\section*{Drop wavelength and bandwidth of a contra-directional coupler}

\subsection*{Model}

Two unlike, lossless guides run side by side along $z$. A uniform grating of $N$ periods $\Lambda$, of length $L=N\Lambda$, couples the forward mode of guide 1 to the backward mode of guide 2. At vacuum wavelength $\lambda$ and wavenumber $\nu=1/\lambda$ the modes have phase indices $n_1\ne n_2$, propagation constants $\beta_j=2\pi\nu n_j$ and group indices $n_{gj}=n_j-\lambda\,dn_j/d\lambda$. Write $S=n_1+n_2$ and $G=n_{g1}+n_{g2}$.

With time dependence $e^{-i\omega t}$ the two waves are $a_1(z)e^{i\beta_1z}$ and $a_2(z)e^{-i\beta_2z}$, and $|a_j|^2$ is the power. The model consists of the coupled-mode equations for the first grating harmonic,
\begin{equation}\label{eq:cm}
\frac{da_1}{dz}=i\kappa a_2e^{-2i\delta z},\qquad
\frac{da_2}{dz}=-i\kappa a_1e^{2i\delta z},\qquad
2\delta=\beta_1+\beta_2-\frac{2\pi}{\Lambda}.
\end{equation}
The coupling constant $\kappa$ and the sum $G$ are taken as positive and constant over the spectral range considered. Reflection within one guide and co-directional exchange are left out. Light enters guide 1 at $z=0$, and the add port is dark: $a_2(L)=0$. The drop and through fractions are $R=|a_2(0)/a_1(0)|^2$ and $T=|a_1(L)/a_1(0)|^2$.

\subsection*{Statement}

\textbf{Drop wavelength.} The drop fraction peaks at $\lambda_D=1/\nu_D$, where
\begin{equation}\label{eq:drop}
\lambda_D=\Lambda\,[n_1(\lambda_D)+n_2(\lambda_D)],\qquad
R=\tanh^2\kappa L,\qquad T=\frac{1}{\cosh^2\kappa L}.
\end{equation}

\textbf{Stop band.} The band in which the envelopes vary exponentially along $z$ has the width $B$ in wavenumber and, to leading order in $B\lambda_D$, the width $\Delta\lambda$ in wavelength:
\begin{equation}\label{eq:band}
B=\frac{2\kappa}{\pi G},\qquad
\Delta\lambda=B\lambda_D^2=\frac{2\kappa\lambda_D^2}{\pi(n_{g1}+n_{g2})}.
\end{equation}

\textbf{Nulls.} The drop fraction vanishes at $\nu_{\pm m}=\nu_D\pm w_m/2$, $m=1,2,\dots$, with
\begin{equation}\label{eq:null}
w_m^2=B^2+m^2F^2,\qquad F=\frac{2}{GL}.
\end{equation}
For strong coupling, $\kappa L\to\infty$, the main lobe between the first nulls contracts to the stop band, and $R\to1$ inside it.

\textbf{Inversion.} The first and fourth pairs of nulls give
\begin{equation}\label{eq:inv1}
\nu_D=\frac{\nu_{+4}+\nu_{+1}+\nu_{-1}+\nu_{-4}}{4},\qquad
F^2=\frac{w_4^2-w_1^2}{15},\qquad
B^2=\frac{16w_1^2-w_4^2}{15},
\end{equation}
and from these, with $S$ taken at $\lambda_D$,
\begin{equation}\label{eq:inv2}
S=\frac{\lambda_D}{\Lambda},\qquad G=\frac{2}{FL},\qquad \kappa L=\frac{\pi B}{F}.
\end{equation}
A positive solution exists, and is unique, when $w_1<w_4<4w_1$.

\subsection*{Proof}

Put $u=a_1e^{i\delta z}$ and $v=a_2e^{-i\delta z}$. Equation \eqref{eq:cm} becomes
\begin{equation}
\frac{d}{dz}\begin{pmatrix}u\\ v\end{pmatrix}=M\begin{pmatrix}u\\ v\end{pmatrix},\qquad
M=i\begin{pmatrix}\delta&\kappa\\ -\kappa&-\delta\end{pmatrix}.
\end{equation}
The square of $M$ is $\gamma^2=\kappa^2-\delta^2$ times the unit matrix. Hence
\begin{equation}
e^{ML}=\begin{pmatrix}C+i\delta f& i\kappa f\\ -i\kappa f& C-i\delta f\end{pmatrix},\qquad
C=\cosh\gamma L,\qquad f=\frac{\sinh\gamma L}{\gamma}.
\end{equation}
Both $C$ and $f$ are real for either sign of $\gamma^2$, and the determinant is $C^2-\gamma^2f^2=1$. The condition $v(L)=0$ gives $v(0)/u(0)=i\kappa f/(C-i\delta f)$ and $u(L)/u(0)=1/(C-i\delta f)$. Since $C^2+\delta^2f^2=1+\kappa^2f^2$,
\begin{equation}\label{eq:RT}
R=\frac{\kappa^2f^2}{1+\kappa^2f^2},\qquad T=\frac{1}{1+\kappa^2f^2}=1-R.
\end{equation}

For real $\gamma$ the function $f$ rises with $\gamma$ from the value $L$; for imaginary $\gamma$ it obeys $|f|\le L$. The maximum of $R$ therefore lies at $\delta=0$, where $\gamma=\kappa$. This condition reads $2\pi S/\lambda=2\pi/\Lambda$, which proves \eqref{eq:drop}.

Because $d\beta_j/d\nu=2\pi n_{gj}$ and $G$ is constant,
\begin{equation}\label{eq:detune}
\delta=\pi G\,(\nu-\nu_D).
\end{equation}
The eigenvalues $\pm\gamma$ of $M$ are real and nonzero for $|\delta|<\kappa$, that is, between $\nu_D-B/2$ and $\nu_D+B/2$. The wavelengths of these edges differ by
\begin{equation}\label{eq:edges}
\frac{1}{\nu_D-B/2}-\frac{1}{\nu_D+B/2}=\frac{B\lambda_D^2}{1-(B\lambda_D/2)^2},
\end{equation}
which proves \eqref{eq:band}.

Outside the band, $f=\sin(|\gamma|L)/|\gamma|$ vanishes at $\delta^2=\kappa^2+(m\pi/L)^2$. With \eqref{eq:detune} this is \eqref{eq:null}. In particular,
\begin{equation}\label{eq:ratio}
\frac{w_1}{B}=\sqrt{1+\left(\frac{\pi}{\kappa L}\right)^2},
\end{equation}
which tends to 1 for strong coupling. Inside the band $f\ge L$, so $R\ge(\kappa L)^2/[1+(\kappa L)^2]$, which also tends to 1.

For $m=1$ and $m=4$, \eqref{eq:null} is a pair of linear equations in $B^2$ and $F^2$. Its solution is \eqref{eq:inv1}, positive for $w_1<w_4<4w_1$. Equation \eqref{eq:drop} and the definitions of $B$ and $F$ then give \eqref{eq:inv2}. The indices enter through $S$ and $G$, so these spectra do not separate the index of one guide from that of the other.

\subsection*{Inverse problem}

The following data are made for the exercise. They stand for a model add-drop filter with two silicon nitride guides of unequal width, and the inferred values are those of this model. The grating has 1050 periods of 470 nm, with a standard error $\sigma_\Lambda$ of 0.05 nm on the period. Four nulls of the drop spectrum are read, each with a standard error $\sigma$ of 0.02 nm:

\begin{center}
\begin{tabular}{lcccc}
\hline
Null $k$ & $+4$ & $+1$ & $-1$ & $-4$\\
$\lambda_k$ (nm) & 1545.28 & 1548.47 & 1552.13 & 1555.37\\
\hline
\end{tabular}
\end{center}

The through port shows a greatest extinction $X=-10\log_{10}T$ of 24.4 dB, with a standard error $\sigma_X$ of 0.3 dB. All errors are independent. Required are $\lambda_D$, $S$, $G$, $\kappa$ and $\Delta\lambda$ with their errors, and a check of the model against the extinction.

\subsection*{Propagation of errors}

Errors are carried to first order. A reading error gives $d\nu_k=-d\lambda_k/\lambda_k^2$, and then
\begin{equation}\label{eq:dw}
dw_m=d\nu_{+m}-d\nu_{-m},\qquad
d\lambda_D=-\frac{\lambda_D^2}{4}\sum_k d\nu_k .
\end{equation}
The widths $w_1$ and $w_4$ rest on different readings and are independent, with variances $\sigma_m^2=\sigma^2(\lambda_{+m}^{-4}+\lambda_{-m}^{-4})$. Differentiating \eqref{eq:inv1} gives
\begin{equation}\label{eq:dFB}
\frac{dF}{F}=\frac{w_4\,dw_4-w_1\,dw_1}{15F^2},\qquad
\frac{dB}{B}=\frac{16w_1\,dw_1-w_4\,dw_4}{15B^2}.
\end{equation}
Subtracting the first from the second and using \eqref{eq:null},
\begin{equation}\label{eq:dg}
\frac{d(\kappa L)}{\kappa L}=A\left(\frac{dw_1}{w_1}-\frac{dw_4}{w_4}\right),\qquad
A=\frac{w_1^2w_4^2}{15B^2F^2}=\frac53+\frac{(x^2-4)^2}{15x^2},
\end{equation}
where $x=\kappa L/\pi$. The relative standard error of $\kappa L$ is thus $A\sqrt{\sigma_1^2/w_1^2+\sigma_4^2/w_4^2}$. The amplification $A$ has its minimum $5/3$ at $\kappa L=2\pi$. It diverges for weak coupling, where $w_4/w_1\to4$, and for strong coupling, where $w_4/w_1\to1$.

With $L=N\Lambda$ the remaining quantities obey
\begin{equation}\label{eq:drest}
\begin{aligned}
\frac{dS}{S}&=\frac{d\lambda_D}{\lambda_D}-\frac{d\Lambda}{\Lambda},&
\frac{dG}{G}&=-\frac{dF}{F}-\frac{d\Lambda}{\Lambda},\\
\frac{d\kappa}{\kappa}&=\frac{d(\kappa L)}{\kappa L}-\frac{d\Lambda}{\Lambda},\qquad&
\frac{d(\Delta\lambda)}{\Delta\lambda}&=\frac{dB}{B}+2\frac{d\lambda_D}{\lambda_D}.
\end{aligned}
\end{equation}
Each differential is a linear combination of the four $d\lambda_k$ and $d\Lambda$. Its variance is the sum of the squared coefficients, weighted by $\sigma^2$ or $\sigma_\Lambda^2$. The error of the period does not enter $\lambda_D$, $\kappa L$ or $\Delta\lambda$.

\subsection*{Solution}

The readings give $w_1$ = 15.23 cm$^{-1}$ and $w_4$ = 41.98 cm$^{-1}$, which satisfy $w_1<w_4<4w_1$. Then $F$ = 10.10 cm$^{-1}$, $B$ = 11.40 cm$^{-1}$ and $A$ = 2.06. With $L$ = 0.4935 mm the parameters are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Standard error\\
\hline
$\lambda_D$ (nm) & 1550.303 & 0.010\\
$S=n_1+n_2$ & 3.2985 & 0.0004\\
$G=n_{g1}+n_{g2}$ & 4.012 & 0.014\\
$\kappa L$ & 3.54 & 0.06\\
$\kappa$ (cm$^{-1}$) & 71.8 & 1.2\\
$\Delta\lambda$ (nm) & 2.74 & 0.04\\
\hline
\end{tabular}
\end{center}

The period dominates the error of $S$, while the null readings dominate those of $G$ and $\kappa$. The term $(B\lambda_D/2)^2$ in \eqref{eq:edges} is 7.8 × 10⁻⁷, far below the relative error of $\Delta\lambda$. By \eqref{eq:ratio}, taking the width between the first nulls for the stop band would overstate $\kappa$, at the same $G$, by a factor of 1.34.

Two checks remain. First, by \eqref{eq:null} both pairs of nulls share one midpoint in wavenumber. Their midpoints differ by 0.045 cm$^{-1}$, within the standard error $\frac12\sqrt{\sigma_1^2+\sigma_4^2}$ = 0.083 cm$^{-1}$ of that difference.

The shared midpoint reflects the symmetry of \eqref{eq:RT} about $\nu_D$, so the drop fraction is plotted against $|\nu-\nu_D|$, for the inferred $\kappa L$ = 3.54 and $G$ = 4.012. The two readings of each pair then nearly coincide, at the first and the fourth null. At the edge of the stop band, $B/2$ = 5.70 cm$^{-1}$, $R$ is still 0.93; it first vanishes at $w_1/2$ = 7.6 cm$^{-1}$, and side lobes of decreasing height follow.

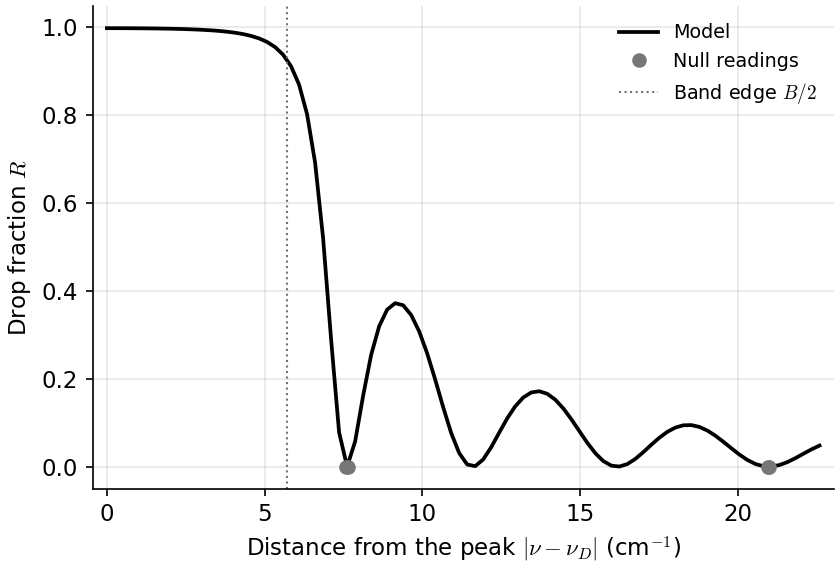

Second, the extinction has not been used so far. Equation \eqref{eq:drop} gives
\begin{equation}
\kappa L=\operatorname{arcosh}10^{X/20},\qquad
d(\kappa L)=\frac{\ln10}{20}\,\coth(\kappa L)\,dX,
\end{equation}
so that $\kappa L$ = 3.501 $\pm$ 0.035. This differs from the value found from the nulls by 0.043, less than the combined standard error of 0.069. The two determinations agree within the model.

The drop-port loss at the peak, $D=-20\log_{10}\tanh\kappa L$, obeys $dD/dX=-1/\sinh^2\kappa L$. At the coupling found from the nulls, an error in decibels at the drop port therefore carries into $\kappa L$ with a coefficient 300 times that of the through port.